Dear colleague,

Two resist films that differ in their base loading alone can give you the acid-formation constant $C$ without the acid level at which the resist clears. The problems below build that result and end with three films of a model EUV resist. I use these conventions. $E$ is the incident dose per area. $P_0$, $A$, $B$ and $H$ are number densities of initial photoacid generator, formed acid, base and free acid. The clearing dose is the smallest dose after which a fixed bake and a fixed development remove the whole film.

\section*{Problem 1: acid formed by a dose}

Each converted generator molecule yields one acid molecule. The probability of conversion per unit dose is a constant $C$ for every molecule still intact, and the exposure is uniform through the film. Find $A(E)$.

\textbf{Solution.} Let $P(E)$ be the density of intact generator. The premises give
\begin{equation}
\frac{dP}{dE}=-CP,\qquad P(0)=P_0 ,
\end{equation}
so that $P=P_0\exp(-CE)$. Each lost generator molecule has become one acid molecule, hence
\begin{equation}
A(E)=P_0-P(E)=P_0\left[1-\exp(-CE)\right].
\label{acid}
\end{equation}
In an EUV resist $C$ is an effective constant: it combines the absorption of photons, the release of electrons and the conversion of the generator by those electrons into one probability per unit incident dose. Its unit is the inverse of a dose.

\section*{Problem 2: the clearing dose of a film with base}

The base is not consumed by the exposure itself. Before the bake, each base molecule neutralises one acid molecule, and the reaction runs until one partner is used up. The film clears when the free acid at the start of the bake reaches a threshold $H_*>0$. Find the clearing dose.

\textbf{Solution.} For $A>B$ the free acid is $H=A-B$; otherwise it is zero. Since $A$ rises with $E$, the threshold is first reached when $A=B+H_*$. With Eq.~(\ref{acid}),
\begin{equation}
P_0\left[1-\exp(-CE)\right]-B=H_* ,
\label{threshold}
\end{equation}
and therefore
\begin{equation}
E=-\frac{1}{C}\ln\left(1-\frac{B+H_*}{P_0}\right).
\label{dose}
\end{equation}
A finite clearing dose requires $B+H_*<P_0$: the generator must be able to supply the acid for both the base and the threshold. A single film leaves two unknowns, $C$ and $H_*$, in one equation.

\section*{Problem 3: removing the threshold}

Two films have base loadings $B_1<B_2$ and clearing doses $E_1$ and $E_2$. They share $P_0$, $C$ and $H_*$. Find a relation that does not contain $H_*$.

\textbf{Solution.} Write Eq.~(\ref{threshold}) for both films and equate the left sides:
\begin{equation}
P_0\left[1-\exp(-CE_1)\right]-B_1
=P_0\left[1-\exp(-CE_2)\right]-B_2 .
\end{equation}
The terms $P_0$ cancel, and rearrangement gives
\begin{equation}
P_0\left[\exp(-CE_1)-\exp(-CE_2)\right]=B_2-B_1 .
\label{titration}
\end{equation}
The extra dose from $E_1$ to $E_2$ forms just the acid that the extra base consumes. The relation needs the difference of the loadings, so a constant amount of base added to both of them by mistake drops out too.

\section*{Problem 4: how many values of $C$ fit?}

Let $\beta=(B_2-B_1)/P_0$, and let $E_2>E_1>0$ be known. Determine how many positive $C$ satisfy Eq.~(\ref{titration}), and bracket the smallest.

\textbf{Solution.} Define
\begin{equation}
f(C)=\exp(-CE_1)-\exp(-CE_2).
\end{equation}
This function is zero at $C=0$ and tends to zero as $C\to\infty$. Its derivative,
\begin{equation}
f'(C)=E_2\exp(-CE_2)-E_1\exp(-CE_1),
\end{equation}
is positive below and negative above the single point
\begin{equation}
C_m=\frac{\ln(E_2/E_1)}{E_2-E_1}.
\end{equation}
With $r=E_2/E_1$, the maximum is
\begin{equation}
f(C_m)=(r-1)\,r^{-r/(r-1)} .
\label{maximum}
\end{equation}
Thus there are two roots, $C_-<C_m<C_+$, for $0<\beta<f(C_m)$, one root for $\beta=f(C_m)$, and none for a larger $\beta$. In the last case the readings contradict the premises.

To bracket $C_-$, write the difference of exponentials as an integral:
\begin{equation}
\beta=\int_{E_1}^{E_2}C\exp(-CE)\,dE<C(E_2-E_1).
\end{equation}
Hence
\begin{equation}
\frac{\beta}{E_2-E_1}<C_-<C_m .
\end{equation}
The two roots have a plain meaning. A given amount of extra acid can come from a small constant acting on much intact generator, or from a large constant acting on little. Two clearing doses cannot tell these cases apart unless a further condition excludes one root.

\section*{Problem 5: a third film chooses the root}

A third film with $B_3>B_2$, otherwise identical, clears at a finite dose $E_3$. Show that at most one of the two roots reproduces this dose.

\textbf{Solution.} Equation~(\ref{titration}) applied to films 2 and 3 predicts
\begin{equation}
\exp(-CE_3)=\exp(-CE_2)-\frac{B_3-B_2}{P_0}.
\label{third}
\end{equation}
If the right side is zero or negative, that value of $C$ allows no finite clearing dose and is excluded at once.

Suppose instead that both roots gave the same $E_3$. Put $a=E_2-E_1$ and $b=E_3-E_2$. Dividing the relation for films 1 and 2 by that for films 2 and 3 gives
\begin{equation}
\frac{B_2-B_1}{B_3-B_2}
=\frac{\exp(Ca)-1}{1-\exp(-Cb)}
=\frac{\displaystyle\int_0^a\exp(Cs)\,ds}{\displaystyle\int_0^b\exp(-Cs)\,ds}.
\label{ratio}
\end{equation}
As $C$ grows, the upper integral rises and the lower one falls, so the ratio rises strictly. It cannot take the same value at two different $C$. The supposition is false, and the third dose separates the roots.

\section*{Problem 6: errors in the readings}

Find the first-order change of $C$ caused by small changes of $E_1$, $E_2$ and $\beta$. Then take independent dose errors of equal standard deviation $\sigma_E$, with $\beta$ fixed.

\textbf{Solution.} Write $q_i=\exp(-CE_i)$. The differential of $q_1-q_2=\beta$ is
\begin{equation}
(E_2q_2-E_1q_1)\,dC-Cq_1\,dE_1+Cq_2\,dE_2=d\beta ,
\end{equation}
which gives
\begin{equation}
dC=\frac{d\beta+Cq_1\,dE_1-Cq_2\,dE_2}{E_2q_2-E_1q_1}.
\label{error}
\end{equation}
For independent dose errors the variances add:
\begin{equation}
\sigma_C=\frac{C\sigma_E\sqrt{q_1^2+q_2^2}}{\left|E_2q_2-E_1q_1\right|}.
\label{sigma}
\end{equation}
The denominator is $|f'(C)|$. It vanishes at $C_m$, so the first-order error diverges where the two roots merge. Choose the loadings so that $\beta$ stays clear of the maximum in Eq.~(\ref{maximum}).

A shared error of the dose scale acts differently. If $dE_i=\epsilon E_i$ for both films, Eq.~(\ref{error}) gives $dC=-\epsilon C$. For an error in $P_0$ at fixed loadings, $d\beta=-\beta\,dP_0/P_0$, and on the lower branch an overestimated $P_0$ lowers the inferred $C$.

\section*{Problem 7: a model EUV resist}

A model EUV resist has an assumed generator density $P_0={}$0.2~nm$^{-3}$. Three films obey the premises above and have these made-up readings:

\begin{center}
\begin{tabular}{ccc}
Film & Base loading (nm$^{-3}$) & Clearing dose (mJ/cm$^2$)\\
\hline
1 & 0.02 & 10.0\\
2 & 0.04 & 14.8\\
3 & 0.06 & 20.5
\end{tabular}
\end{center}

Each dose has an assumed independent standard error of 0.1~mJ/cm$^2$. Find $C$ from films 1 and 2, use film 3 to choose the root, and then recover the threshold.

\textbf{Solution.} The first two loadings give $\beta={}$0.100. The maximum from Eq.~(\ref{maximum}) is 0.143, which is larger, so two roots exist. They lie on either side of $C_m={}$0.0817~cm$^2$/mJ. Numerical solution of Eq.~(\ref{titration}) gives
\begin{equation}
C_-=0.0303\ \mathrm{cm^2/mJ},\qquad
C_+=0.173\ \mathrm{cm^2/mJ}.
\end{equation}
Both make the free-acid threshold positive, so its sign does not choose between them.

Film 3 does. For $C_+$ the right side of Eq.~(\ref{third}) is −0.0227. It is negative, so with this root film 3 would not clear at any dose. The film did clear, which excludes $C_+$. For $C_-$ the right side is 0.539, and the predicted clearing dose is 20.42~mJ/cm$^2$. It differs from the reading by less than the assumed dose error.

The two roots $C_-$ and $C_+$ are compared with the three films in a plot of base loading against clearing dose, with $P_0={}$0.2~nm$^{-3}$ held fixed and $H_*$ set for each root by film 1. Both curves pass through films 1 and 2. The curve for $C_-$ continues to film 3 within the assumed dose error, while the one for $C_+$ levels off towards 0.0555~nm$^{-3}$, below the loading of film 3.

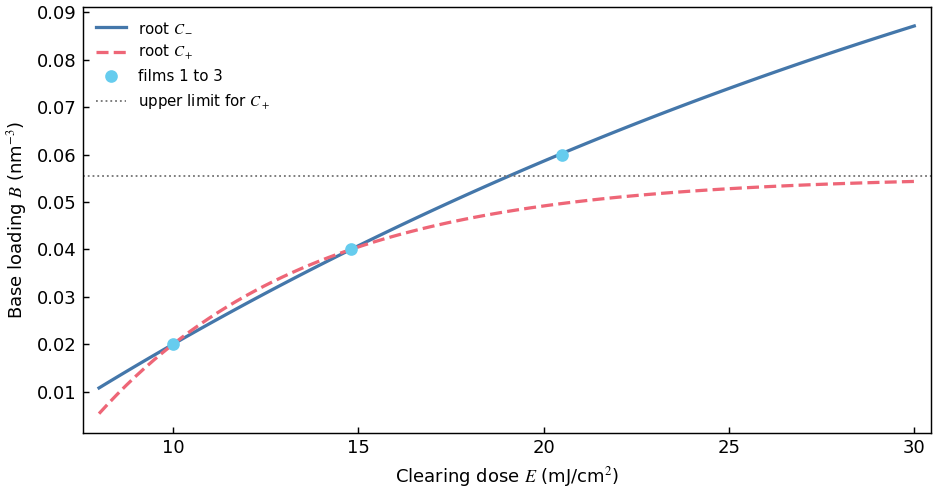

With $C=C_-$, Eq.~(\ref{sigma}) gives the result
\begin{equation}
C=(0.0303\pm 0.0014)\ \mathrm{cm^2/mJ}.
\end{equation}
The stated error comes from the doses of films 1 and 2, with $P_0$ and the loadings held fixed. If $P_0$ is overestimated by a small fraction, $C$ falls by 1.60 times that fraction to first order. You therefore gain by determining the generator density carefully.

The threshold, which was not needed to find $C$, now follows from film 1 and Eq.~(\ref{threshold}):
\begin{equation}
H_*=P_0\left[1-\exp(-CE_1)\right]-B_1
=0.0323\ \mathrm{nm^{-3}} .
\end{equation}
Film 2 gives the same value, because equality of the two thresholds is the condition that fixed $C$.